# Solution key: secondary fluorescence across a planar Cu–Co boundary

## Premises and conventions

Metal A (Cu) and metal B (Co) fill a half-space with a flat free surface. Their boundary is a plane perpendicular to that surface. A point source in A, at the surface and at distance $d$ from the boundary, emits Cu K photons isotropically. These photons can ionise the Co K shell.

- The primary radiation has one linear attenuation coefficient in each metal, $\mu_A$ and $\mu_B$, both positive. All attenuation is counted as absorption, and rays are straight.
- A fraction $p$ of the absorptions in B ionises the Co K shell. A K vacancy yields a Co K photon with probability $w$.
- $N$ is the mean number of Co K photons generated in B per Cu K photon emitted by the source. Their later path to a detector is not part of $N$.

The exponential integrals are, for $x>0$,

$$E_n(x)=\int_1^\infty \frac{e^{-xt}}{t^n}\,dt=\int_0^1 u^{\,n-2}e^{-x/u}\,du ,$$

where $t=1/u$. They obey $E_2'=-E_1$, $E_1'=-e^{-x}/x$ and, by integration by parts, $E_2=e^{-x}-xE_1$.

The numbers refer to a model Cu–Co couple with assumed parameters $\mu_A=$ 500 cm⁻¹, $\mu_B=$ 2500 cm⁻¹, $p=$ 0.85 and $w=$ 0.35. The attenuation lengths are then $1/\mu_A=$ 20 µm and $1/\mu_B=$ 4 µm. All numerical results below are results of this model.

## Question 1. Dimensional analysis and the full result

**Task.** Find the dimensionless groups and derive $N$.

**Solution.** The quantities with a dimension are $d$, $\mu_A$ and $\mu_B$, and length is their one dimension. Two independent groups follow, so

$$N=f\!\left(\mu_A d,\ \frac{\mu_B}{\mu_A},\ p,\ w\right).$$

Each absorption in B produces on average $pw$ Co K photons. Hence $N=pw\,P$, where $P$ is the probability that a primary photon is absorbed in B.

Let $u$ be the cosine of the angle between a ray and the boundary normal that points into B. A ray with $0<u\le1$ reaches the boundary after a path $d/u$ in A, with survival probability $e^{-\mu_A d/u}$. If it points into the solid, it then stays in B without end, and its absorption probability there is

$$\int_0^\infty \mu_B e^{-\mu_B r}\,dr=1 .$$

The group $\mu_B/\mu_A$ therefore drops out. Equal attenuation in the two metals is not required.

Of the azimuths around the boundary normal, the half that points into the solid contributes, a range of $\pi$. The element of solid angle is $du\,d\varphi$, so

$$P=\frac{1}{4\pi}\int_0^\pi d\varphi\int_0^1 e^{-\mu_A d/u}\,du .$$

With $x=\mu_A d$ the result is

$$\boxed{N=\frac{wp}{4}\,E_2(x)} .$$

**Scaling.** $N$ is unchanged when $d$ is multiplied by a factor and $\mu_A$ is divided by it. In $w$ and in $p$ the result is linear over the whole range from 0 to 1, so these parameters have no crossover and no correction terms. The upper limit of $N$, for $x\to0$, is $wp/4$, here 7.44 %.

## Question 2. Source near the boundary, or weak attenuation

**Task.** Derive the leading correction for $x\ll1$.

**Solution.** The small-argument form of $E_1$ is

$$E_1(x)=-\gamma-\ln x+\int_0^x\frac{1-e^{-v}}{v}\,dv=-\gamma-\ln x+x-\frac{x^2}{4}+\dots,$$

where $\gamma$ is Euler's constant. Since $E_2(0)=1$ and $E_2'=-E_1$, integration from 0 to $x$ gives

$$E_2(x)=1+x(\ln x+\gamma-1)-\frac{x^2}{2}+O(x^3).$$

The leading correction is of order $x\ln x$, not $x$. The slope

$$\frac{dN}{dd}=-\frac{wp}{4}\,\mu_A E_1(\mu_A d)$$

diverges logarithmically as $d\to0$, although $N$ itself stays finite. The cause is the group of rays nearly parallel to the boundary: their path $d/u$ in A is long even when $d$ is small.

The first-correction form is called

$$S(x)=1+x(\ln x+\gamma-1).$$

## Question 3. Distant source, or strong attenuation

**Task.** Derive the leading form and its correction for $x\gg1$, with bounds.

**Solution.** The substitution $t=1+s/x$ gives

$$E_2(x)=\frac{e^{-x}}{x}\int_0^\infty \frac{e^{-s}}{(1+s/x)^2}\,ds .$$

For $v\ge0$,

$$1-2v\le(1+v)^{-2}\le1-2v+3v^2 ,$$

because multiplication of the outer members by $(1+v)^2$ gives $1-3v^2-2v^3$ and $1+4v^3+3v^4$. With $v=s/x$ and $\int_0^\infty s^k e^{-s}ds=k!$,

$$1-\frac2x\le x\,e^xE_2(x)\le1-\frac2x+\frac6{x^2}.$$

Thus

$$N=\frac{wp}{4}\,\frac{e^{-x}}{x}\left[1-\frac2x+O(x^{-2})\right].$$

The factor $1/x$ expresses the narrowing of the contributing cone around the boundary normal.

The function

$$L(x)=\frac{e^{-x}}{x+2}$$

has the same leading form and the same first correction, and it stays finite at $x=0$. It is also a lower bound. To prove this, set

$$h(x)=-\frac{d}{dx}(E_2-L)=E_1-\frac{(x+3)e^{-x}}{(x+2)^2},\qquad h'(x)=-\frac{2(x+4)e^{-x}}{x(x+2)^3}<0 .$$

As $h\to0$ for $x\to\infty$, $h$ is positive. So $E_2-L$ decreases towards zero, which makes it positive.

For an upper bound, define

$$q(x)=x\,e^xE_1(x)=\int_0^\infty e^{-s}\frac{x}{x+s}\,ds .$$

The fraction is convex in $s$, and the weight $e^{-s}$ has mean 1. Jensen's inequality gives $q\ge x/(x+1)$. Since $e^xE_2=1-q$,

$$\frac{e^{-x}}{x+2}<E_2(x)\le\frac{e^{-x}}{x+1}.$$

**Numbers for the model couple.**

| $d$ (µm) | $x$ | $E_2(x)$ | $S(x)$ | $L(x)$ | $N$ (%) |
|---|---|---|---|---|---|
| 0.2 | 0.0100 | 0.950 | 0.950 | 0.493 | 7.06 |
| 2 | 0.100 | 0.723 | 0.727 | 0.431 | 5.37 |
| 10 | 0.500 | 0.327 | 0.442 | 0.243 | 2.43 |
| 40 | 2 | 0.0375 | 1.54 | 0.0338 | 0.279 |
| 100 | 5 | 9.96 × 10⁻⁴ | 6.93 | 9.63 × 10⁻⁴ | 0.00741 |

## Question 4. Where the crossovers in $x$ lie

**Task.** Locate the change of regime by three criteria and show that each gives a single point.

**Solution.**

*Half value.* $E_2$ decreases strictly from 1 to 0, so $E_2(x_h)=\tfrac12$ has one root.

*Unit exponent.* The local exponent of $N$ against distance is

$$n(x)=-\frac{d\ln N}{d\ln d}=\frac{xE_1}{E_2}=\frac{q}{1-q}.$$

The integral for $q$ increases with $x$, from 0 to 1, so $n$ increases from 0 without bound. It equals 1 at the one point $x_1$ where $q=\tfrac12$. Below $x_1$ the signal falls more slowly than $1/d$, above it faster.

*Equal errors.* From Question 2,

$$\frac{d}{dx}(S-E_2)=\ln x+\gamma+E_1=\int_0^x\frac{1-e^{-v}}{v}\,dv>0 ,$$

so the error $S-E_2$ grows from zero. The error $E_2-L$ decreases by Question 3. They are equal at one point $x_e$. Below it $S$ has the smaller absolute error, above it $L$.

The equal-errors criterion compares the gaps that $S$ and $L$ leave to the full $E_2$, and all three functions are plotted here against $x=\mu_A d$, the only parameter they contain. $S$ follows $E_2$ closely at small $x$ and then turns upwards, while $L$ starts near one half and approaches $E_2$ from below. At the marked $x_e=$ 0.453 the full curve lies midway between the two.

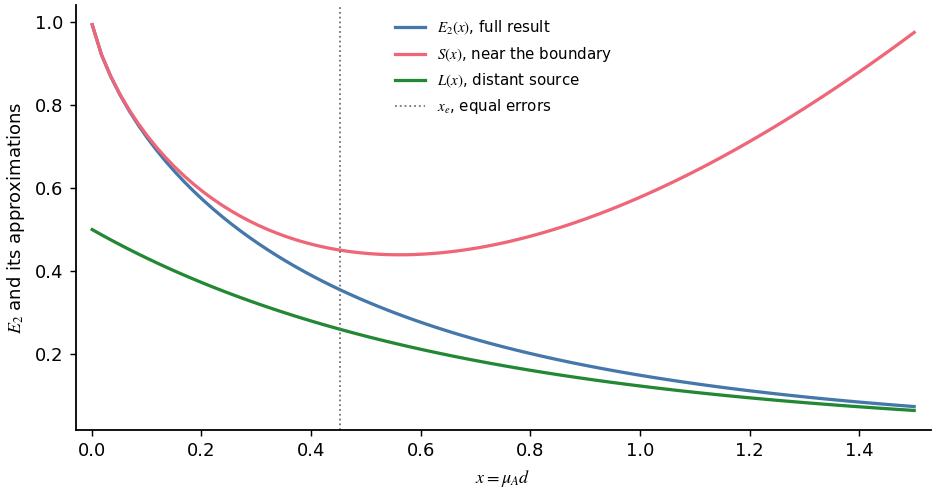

| Criterion | Condition | $x$ | $d$ (µm) |
|---|---|---|---|
| Half value | $E_2=\tfrac12$ | 0.267 | 5.35 |
| Equal errors | $S-E_2=E_2-L$ | 0.453 | 9.05 |
| Unit exponent | $q=\tfrac12$ | 0.610 | 12.2 |

All three points lie below $x=1$. The signal has thus lost half its boundary value before the source is one attenuation length away.

The exponent also gives the sensitivity to $\mu_A$, because $N$ depends on $\mu_A$ and $d$ through their product: a small relative change $\delta$ of $\mu_A$ changes $N$ by the relative amount $-n\delta$. At $d=$ 10 µm, $n=$ 0.857; at $d=$ 100 µm, $n=$ 5.76.

## Question 5. Apparent attenuation from a distance scan

**Task.** A straight line is drawn through $\ln N$ at two distances. Compare its slope with $\mu_A$.

**Solution.** The local slope is

$$-\frac{d\ln N}{dd}=\mu_A\kappa(x),\qquad \kappa=\frac{E_1}{E_2}=\left\langle\frac1u\right\rangle ,$$

where the mean is taken over $0<u<1$ with weight $e^{-x/u}$. As $1/u>1$ there, $\kappa>1$. Differentiation gives $\kappa'=-\left(\langle u^{-2}\rangle-\langle u^{-1}\rangle^2\right)<0$, so the excess shrinks with distance.

For small $x$, $\kappa=\ln(1/x)-\gamma$ to leading orders. For large $x$, the substitution of Question 3 gives $x\,e^xE_1=1-1/x+2/x^2+O(x^{-3})$, and division by the series for $x\,e^xE_2$ yields

$$\kappa=1+\frac1x-\frac2{x^2}+O(x^{-3}).$$

The chord between two distances has the slope

$$\mu_{\rm app}=\frac{\ln[N(d_a)/N(d_b)]}{d_b-d_a}>\mu_A .$$

For $d_a=$ 40 µm and $d_b=$ 100 µm the model gives $\mu_{\rm app}=$ 605 cm⁻¹, against the input $\mu_A=$ 500 cm⁻¹. The ratio is 1.21. A pure exponential fit therefore assigns to attenuation a part of the decrease that comes from geometry.

## Question 6. Distance needed for a given tolerance

**Task.** Find the distance $d_c$ at which $N$ has fallen to a tolerance $R_c$, and its limiting forms.

**Solution.** With

$$\varepsilon=\frac{4R_c}{wp},$$

the condition is $E_2(x_c)=\varepsilon$ and $d_c=x_c/\mu_A$. A positive solution exists for $0<\varepsilon<1$. For $\varepsilon>1$ the signal is below the tolerance at every distance.

*Strict tolerance, $\varepsilon\to0$.* Both bounds of Question 3 can be inverted with the Lambert function $W$, defined by $We^W=z$ for $z>0$. Setting $e^{-x}/(x+2)=\varepsilon$ gives $(x+2)e^{x+2}=e^2/\varepsilon$. The upper bound is treated likewise, and

$$W(e^2/\varepsilon)-2<x_c\le W(e/\varepsilon)-1 .$$

Since $W(z)=\ln z-\ln W(z)$, both ends have the form

$$x_c=\ln\frac1\varepsilon-\ln\ln\frac1\varepsilon+o(1).$$

The distance grows logarithmically as the tolerance is lowered, and the second term is the geometric correction.

*Loose tolerance, $\varepsilon=1-\delta$ with $\delta\to0$.* Question 2 gives $x_c(1-\gamma-\ln x_c)\simeq\delta$. Its logarithm shows that $\ln x_c/\ln\delta\to1$, and therefore

$$x_c\simeq\frac{\delta}{\ln(1/\delta)} .$$

*Dependence on $wp$.* At fixed $R_c$, $dx_c/d\ln(wp)=E_2/E_1=1/\kappa<1$. Doubling $wp$ thus moves $d_c$ outwards by less than $\ln2/\mu_A$.

**Numbers.** For $R_c=$ 0.001 Co K photon per Cu K photon, $\varepsilon=$ 0.0134. The bounds are 2.75 and 2.94, and the root is $x_c=$ 2.81. Hence $d_c=$ 56.2 µm. With $wp$ doubled the distance would be 67.6 µm, a shift of 11.4 µm; the bound $\ln2/\mu_A$ is 13.9 µm.

## Question 7. Finite width of the Co region

**Task.** Let B extend a width $T$ from the boundary. Beyond it lies a medium that generates no Co K photons and returns no primary photons. Find the regimes of $\mu_B$ and $T$.

**Solution.** A ray crosses a path $T/u$ in B and is absorbed there with probability $1-e^{-\mu_BT/u}$. With $y=\mu_BT$,

$$N_T=\frac{wp}{4}\left[E_2(x)-E_2(x+y)\right].$$

The attenuation in B, absent from the result for unlimited B, now enters through $y$.

*Thin B at fixed $x>0$.* Taylor expansion in $y$ gives

$$E_2(x)-E_2(x+y)=yE_1(x)-\frac{y^2e^{-x}}{2x}+O(y^3).$$

The ratio of the correction to the leading term is $y/(2q)$ in magnitude, so the linear regime requires $y\ll2q(x)$.

*Thin B with the source at the boundary.* For $x\to0$,

$$1-E_2(y)=y(1-\gamma-\ln y)+\frac{y^2}{2}+O(y^3).$$

Proportionality to $T$ is replaced by $T\ln(1/T)$. For small $x$ and $y$, the first term here equals the linear form $y(-\gamma-\ln x)$ when $\ln y=1+\ln x$. The crossover between the two thin regimes lies at $y=e\,x$.

*Thick B.* The fraction missing from the result for unlimited B is

$$G=\frac{E_2(x+y)}{E_2(x)}=\left\langle e^{-y/u}\right\rangle\le e^{-y}.$$

At fixed $x$ and $y\to\infty$, its leading form with correction is

$$G=\frac{e^{-(x+y)}}{(x+y)E_2(x)}\left[1-\frac{2}{x+y}+O(y^{-2})\right].$$

*Crossover.* Let $y_h$ be the value at which $G=\tfrac12$. At fixed $y$,

$$\frac{\partial\ln G}{\partial x}=\kappa(x)-\kappa(x+y)>0 ,$$

because $\kappa$ decreases. So $y_h$ increases with $x$. At $x=0$ it equals $x_h$; for $x\to\infty$, $G\to e^{-y}$ and $y_h\to\ln2$. For every source distance the half-saturation width therefore lies between $x_h/\mu_B=$ 1.07 µm and $\ln2/\mu_B=$ 2.77 µm.

**Numbers.** For $d=$ 10 µm and $T=$ 0.4 µm, $y=$ 0.100. The bracket in $N_T$ is 0.0505; its linear form is 0.0560, and with the quadratic term 0.0499. The signal is $N_T=$ 0.375 %, compared with 2.43 % for unlimited Co. At this distance half saturation is reached at $T=$ 1.74 µm.